\section*{A Cp$_2$Mg--NH$_3$ prereaction constant from the three-halves law}

I want to infer the rate constant and the activation energy of a prereaction between separately injected streams of Cp$_2$Mg (bis(cyclopentadienyl)magnesium) and NH$_3$, the magnesium and nitrogen sources for p-type GaN. My data are flows of product at several distances behind the injector. The position at which the streams first touch is a further unknown.

\subsection*{Model}

I call Cp$_2$Mg species A and NH$_3$ species B. Both are carried in an inert ideal gas at uniform pressure $p$ and temperature $T$, and both move along $z$ with the same uniform velocity $u$. A thin splitter plate in the plane $x=0$ keeps them apart up to its lip. There A has the molar concentration $A_0$ for $x<0$, B has $B_0$ for $x>0$, each is absent on the other side, and there is no product. My premises are these:
\begin{itemize}
\item The flow is steady, the streams are unbounded in $x$, and nothing varies across the width $w$ of their interface.
\item Each species diffuses along $x$ by Fick's law with a constant coefficient. Diffusion along $z$ is left out.
\item The chemistry is one irreversible step, A + B $\to$ P, with the rate $kAB$ per unit volume. P does not react further, and the step changes neither $u$ nor $T$.
\end{itemize}
With $t$ the time a slice of gas has travelled since the lip,
\begin{equation}
\partial_t A=D_A\,\partial_x^2A-kAB,\qquad
\partial_t B=D_B\,\partial_x^2B-kAB .
\label{eq:pde}
\end{equation}
Let $N(t)$ be the amount of P per unit interface area. Diffusion of P moves it along $x$ without changing its integral over $x$, so
\begin{equation}
\frac{dN}{dt}=k\int_{-\infty}^{\infty}AB\,dx,\qquad N(0)=0 .
\label{eq:rate}
\end{equation}

\subsection*{The forward law}

By weak reaction I mean that I evaluate \eqref{eq:rate} with the profiles that solve \eqref{eq:pde} for $k=0$. In terms of the Gaussian $G_D(x)=(4\pi Dt)^{-1/2}\exp(-x^2/4Dt)$ they are
\begin{equation}
\begin{aligned}
A^{(0)}&=A_0\int_x^\infty G_{D_A}(\xi)\,d\xi=\frac{A_0}{2}\,\mathrm{erfc}\frac{x}{2\sqrt{D_At}},\\
B^{(0)}&=B_0\int_{-\infty}^x G_{D_B}(\eta)\,d\eta=\frac{B_0}{2}\,\mathrm{erfc}\frac{-x}{2\sqrt{D_Bt}} .
\end{aligned}
\end{equation}
In the integral of their product I integrate over $x$ first. A pair $(\xi,\eta)$ contributes for $\eta<x<\xi$, which gives the length $\xi-\eta$ if that is positive and zero otherwise. The difference of two independent Gaussian variables is Gaussian with the sum of their variances, so $\zeta=\xi-\eta$ has the distribution $G_D$ with $D=D_A+D_B$. Hence
\begin{equation}
\int_{-\infty}^{\infty}A^{(0)}B^{(0)}\,dx
=A_0B_0\int_0^\infty \zeta\,G_D(\zeta)\,d\zeta
=A_0B_0\sqrt{\frac{Dt}{\pi}} .
\end{equation}
Integration over time gives the three-halves law,
\begin{equation}
N^{(0)}(t)=\frac23\,kA_0B_0\sqrt{\frac{D_A+D_B}{\pi}}\;t^{3/2}.
\label{eq:law}
\end{equation}

To check the weak-reaction premise later I need a bound on what it omits. The sinks in \eqref{eq:pde} remove material, so the comparison principle for diffusion equations gives $A\le A^{(0)}\le A_0$ and $B\le B^{(0)}\le B_0$. The loss coefficient $kB$ of A is therefore at most $kB_0$, and the same principle gives $A\ge A^{(0)}e^{-kB_0t}$. Likewise $B\ge B^{(0)}e^{-kA_0t}$. With $\kappa=k(A_0+B_0)$ and $e^{-\kappa t}\ge1-\kappa t$, the rate \eqref{eq:rate} lies between $1-\kappa t$ and $1$ times its weak-reaction value. That value grows as $t^{1/2}$, and integrating both limits yields
\begin{equation}
1-\frac35\,\kappa t\;\le\;\frac{N}{N^{(0)}}\;\le\;1 .
\label{eq:bound}
\end{equation}

\subsection*{The data}

The readings below are made for this exercise and rounded as data are. Everything I infer from them belongs to the model and is no measured property of Cp$_2$Mg or NH$_3$.

There are two runs, $r=1,2$, at $T_1=400$~K and $T_2=500$~K. Both have $p=10000$~Pa, $u=2$~m/s and $w=10$~cm. The mole fractions in the respective streams are $X_A=1$~ppm and $X_B=5\,\%$. The molar flow $F$ of product is read at $n=4$ stations $z_i$, on a scale whose zero lies an unknown distance $z_0$ downstream of the lip. This distance is the same in both runs.

\begin{center}
\begin{tabular}{ccc}
\hline
$z_i$ (cm) & $F_{1i}$ (pmol/s) & $F_{2i}$ (pmol/s)\\
\hline
2 & 1.63 & 4.86\\
5 & 3.89 & 12.8\\
10 & 9.62 & 28.5\\
20 & 23.4 & 75.9\\
\hline
\end{tabular}
\end{center}

All uncertainties are standard deviations of independent errors with zero mean, and a relative error means the error of the logarithm. Each reading scatters by $s=3\,\%$. The detector has a calibration error of $5\,\%$ and $X_A$ an error of $10\,\%$, each common to both runs. Each temperature is uncertain by 2~K. I treat $p$, $u$, $w$, $X_B$ and the $z_i$ as free of error.

\subsection*{Inversion}

The gas at station $z$ has travelled for $t=(z+z_0)/u$ and carries the product flow $F=uwN$. With $A_0B_0=X_AX_B(p/RT)^2$, where $R$ is the gas constant, \eqref{eq:law} becomes
\begin{equation}
F=\frac23\,wX_AX_B\left(\frac{p}{RT}\right)^2 k\sqrt{\frac{D}{\pi u}}\;(z+z_0)^{3/2}.
\label{eq:flow}
\end{equation}
The rate constant and the two diffusion coefficients enter through the single combination $k\sqrt{D_A+D_B}$, so no number of readings described by \eqref{eq:flow} can separate them. I therefore assume the model values $D_A=4$~cm$^2$/s and $D_B=12$~cm$^2$/s at $T_{\rm ref}=400$~K and the given pressure. For their sum I assume $D=D_{\rm ref}(T/T_{\rm ref})^m$ with $m=1.75$, and I assign assumed uncertainties of $20\,\%$ to $D_{\rm ref}$ and 0.1 to $m$.

The scatter is the same in every $\ln F$, so I fit logarithms with equal weights. With the reference values $F_*=1$~pmol/s and $\ell=1$~cm I define
\begin{equation}
y_{ri}=\ln\frac{F_{ri}}{F_*},\qquad
l_i=\ln\frac{z_i+z_0}{\ell},\qquad
g_i=\frac{3}{2(z_i+z_0)} .
\end{equation}
The model then reads $y_{ri}=a_r+\frac32 l_i+\epsilon_{ri}$, with one amplitude $a_r$ per run and the reading errors $\epsilon_{ri}$. The quantity $g_i$ is the derivative of the modelled $y_{ri}$ with respect to $z_0$. I minimise
\begin{equation}
\chi^2=\frac1{s^2}\sum_{r,i}\left(y_{ri}-a_r-\tfrac32 l_i\right)^2 .
\end{equation}
A bar denotes the mean over the stations. Setting the derivatives with respect to $a_r$ and $z_0$ to zero, and using the first condition to remove the amplitudes from the second, I get
\begin{equation}
a_r=\bar y_r-\tfrac32\,\bar l,\qquad
\sum_i(g_i-\bar g)\,(y_{1i}+y_{2i}-3l_i)=0 .
\label{eq:normal}
\end{equation}
The second equation contains $z_0$ as its one unknown. Its root between zero and 5~cm is $z_0=1.54$~cm, and the first equation then gives $a_1=-1.432$ and $a_2=-0.295$. The minimum is $\chi^2=5.0$, against an expectation of 5 for a linearised fit of three parameters to eight readings.

Forcing $z_0=0$ would give $\chi^2=733$. By \eqref{eq:normal} it would also multiply both $e^{a_r}$, and with them both rate constants, by 1.49. I therefore keep the offset.

The fit of the offset becomes visible when I raise the flows to the power $2/3$, which turns the three-halves law into the straight lines $(F/F_*)^{2/3}=e^{2a_r/3}(z+z_0)/\ell$. The figure shows these lines with the readings at $T_1=400$~K and $T_2=500$~K. The two runs differ in slope, and their common $z_0$ makes both lines start from zero at the lip, 1.54~cm upstream of the zero of the scale.

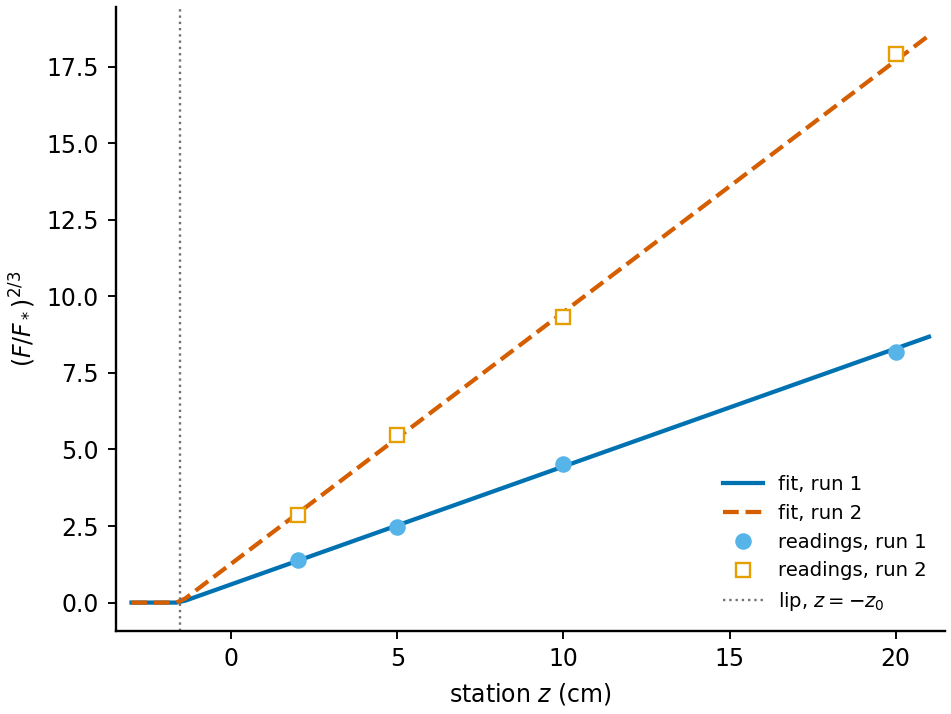

Comparing the fitted form with \eqref{eq:flow}, I obtain
\begin{equation}
k_r=\frac{3F_*e^{a_r}}{2wX_AX_B}\left(\frac{RT_r}{p}\right)^2\sqrt{\frac{\pi u}{D(T_r)\,\ell^3}} ,
\label{eq:k}
\end{equation}
which gives $k_1=0.497$ and $k_2=1.99$~m$^3$/(mol\,s).

I define the activation energy $E$ by the Arrhenius form $k\propto e^{-E/RT}$ with a constant prefactor. Equation \eqref{eq:k} makes $k_r$ proportional to $e^{a_r}T_r^{\nu}$ with $\nu=2-m/2$. With $\theta=1/T_1-1/T_2$,
\begin{equation}
E=\frac{R}{\theta}\left[a_2-a_1+\nu\ln\frac{T_2}{T_1}\right]=23.1\ \text{kJ/mol}.
\label{eq:E}
\end{equation}
The first part, $R(a_2-a_1)/\theta=18.9$~kJ/mol, is the Arrhenius slope of the product flows themselves. The remaining 4.17~kJ/mol corrects for the lower density and the faster diffusion of the hotter gas.

\subsection*{How the scatter carries through}

I propagate errors to first order. The symbol $\delta$ denotes the value used or inferred minus the true value, and I evaluate all coefficients at the fitted parameters. Linearising \eqref{eq:normal} about error-free data gives
\begin{equation}
\delta z_0=\frac{1}{2S}\sum_i(g_i-\bar g)(\epsilon_{1i}+\epsilon_{2i}),\qquad
\delta a_r=\bar\epsilon_r-\bar g\,\delta z_0 ,
\label{eq:lin}
\end{equation}
where $S=\sum_i(g_i-\bar g)^2$. Here $\bar g=0.213$~cm$^{-1}$ and $S=0.0719$~cm$^{-2}$. Because the $g_i-\bar g$ sum to zero, $\bar\epsilon_r$ is uncorrelated with $\delta z_0$. Squaring and averaging, I find
\begin{equation}
\sigma_{z_0}^2=\frac{s^2}{2S},\qquad
\sigma_a^2=s^2\left(\frac1n+\frac{\bar g^2}{2S}\right),\qquad
\mathrm{cov}(a_r,z_0)=-\bar g\,\sigma_{z_0}^2 .
\label{eq:var}
\end{equation}
The values are $\sigma_{z_0}=0.079$~cm and $\sigma_a=0.023$, with a correlation coefficient of $-0.75$. The sign is negative because a longer contact distance and a smaller amplitude compensate each other. With $z_0$ known, $\sigma_a$ would be $s/\sqrt n=0.015$.

The offset shifts both amplitudes equally and drops out of their difference:
\begin{equation}
\delta(a_2-a_1)=\bar\epsilon_2-\bar\epsilon_1,\qquad
\sigma_{a_2-a_1}=s\sqrt{2/n}=0.021 .
\label{eq:diff}
\end{equation}

\subsection*{How the other errors carry through}

A calibration error $\delta\gamma$ adds the same constant to all $y_{ri}$. By \eqref{eq:lin} it leaves $z_0$ unchanged and adds $\delta\gamma$ to both amplitudes. Keeping $\delta a_r$ for the scatter alone, I differentiate the logarithm of \eqref{eq:k}:
\begin{equation}
\delta\ln k_r=\delta a_r+\delta\gamma-\delta\ln X_A-\tfrac12\,\delta\ln D_{\rm ref}
-\tfrac12\ln\frac{T_r}{T_{\rm ref}}\,\delta m+\nu\,\frac{\delta T_r}{T_r}.
\label{eq:dk}
\end{equation}
For $k_1$ the scatter contributes $2.3\,\%$, the calibration $5\,\%$, the Cp$_2$Mg fraction $10\,\%$, the diffusion coefficient $10\,\%$ and the temperature $0.56\,\%$. The term in $\delta m$ vanishes because $T_1=T_{\rm ref}$. The sum in quadrature is $15.2\,\%$, and the corresponding sum for $k_2$ is $15.2\,\%$. Readings without any scatter would still leave $15.0\,\%$ in $k_1$, so I would have to improve $X_A$ and $D_{\rm ref}$, the two largest terms, to halve its error.

The errors in the calibration, in $X_A$ and in $D_{\rm ref}$ are common to both runs and cancel in $k_2/k_1$. Differentiating \eqref{eq:E}, with the temperatures entering both the bracket and $\theta$, gives
\begin{equation}
\delta E=\frac R\theta\,\delta(a_2-a_1)-\frac{R}{2\theta}\ln\frac{T_2}{T_1}\,\delta m
+\frac{E-\nu RT_1}{\theta T_1^2}\,\delta T_1-\frac{E-\nu RT_2}{\theta T_2^2}\,\delta T_2 .
\end{equation}
The scatter contributes 0.35~kJ/mol, the exponent $m$ contributes 0.19~kJ/mol, and the two temperatures together contribute 0.57~kJ/mol. The temperatures are the largest source, and the total is 0.69~kJ/mol.

\subsection*{Checking the weak-reaction premise}

By \eqref{eq:bound}, depletion of the reactants lowers $y_{ri}$ by an amount between zero and
\begin{equation}
\lambda_{ri}=-\ln\left(1-\tfrac35\,\kappa_rt_i\right),\qquad t_i=\frac{z_i+z_0}{u},
\end{equation}
provided $\frac35\kappa_rt_i<1$. As a test of consistency I evaluate this with the inferred parameters. The largest value belongs to the last station of the hotter run, where $\kappa t=0.026$ and $\lambda=0.016$, which is below $s$.

These shifts all have one sign, so I treat them as a bias and add their bounds linearly. In \eqref{eq:lin} a reading at station $i$ enters $\delta a_r$ with the weight $1/n+W_i$ if it belongs to run $r$, and with $W_i=-\bar g(g_i-\bar g)/2S$ if it belongs to the other run $r'$. To first order, therefore,
\begin{equation}
\begin{aligned}
|\delta a_r|&\le\sum_i\left(\left|\tfrac1n+W_i\right|\lambda_{ri}+|W_i|\,\lambda_{r'i}\right),\\
|\delta z_0|&\le\frac1{2S}\sum_i|g_i-\bar g|\,(\lambda_{1i}+\lambda_{2i}).
\end{aligned}
\end{equation}
The bias is at most $0.88\,\%$ in $k_1$, $1.3\,\%$ in $k_2$ and 0.032~cm in $z_0$. By \eqref{eq:diff} the bias of $E$ lies between $-R\bar\lambda_2/\theta=-0.13$~kJ/mol and $R\bar\lambda_1/\theta=0.040$~kJ/mol. Each of these bounds is smaller than the error that the scatter alone causes in the same quantity.

\subsection*{Result}

For uniform co-flow of unbounded streams, transverse diffusion with the assumed coefficients and one weak irreversible step, the readings give
\begin{equation}
\begin{aligned}
z_0&=(1.54\pm0.08)\ \text{cm},\\
k_1&=(0.50\pm0.08)\ \text{m}^3/(\text{mol\,s}),\\
k_2&=(2.0\pm0.3)\ \text{m}^3/(\text{mol\,s}),\\
E&=(23.1\pm0.7)\ \text{kJ/mol}.
\end{aligned}
\end{equation}

Each unit of product has consumed one of Cp$_2$Mg, so the fit also predicts the flow of dopant precursor converted ahead of a wafer at $z_p=15$~cm under the settings of run 2. It is $F_p=F_*e^{a_2}[(z_p+z_0)/\ell]^{3/2}=50.1$~pmol/s. With $g_p=3/[2(z_p+z_0)]$, \eqref{eq:lin} gives the error from scatter as $\delta\ln F_p=\bar\epsilon_2+(g_p-\bar g)\,\delta z_0$, whose variance is
\begin{equation}
\sigma_p^2=s^2\left[\frac1n+\frac{(g_p-\bar g)^2}{2S}\right].
\end{equation}
This gives $\sigma_p=1.8\,\%$, or $5.3\,\%$ with the calibration included. The converted flow is known better than $k_2$, because $X_A$ and $D_{\rm ref}$ enter \eqref{eq:dk} but do not enter $F_p$.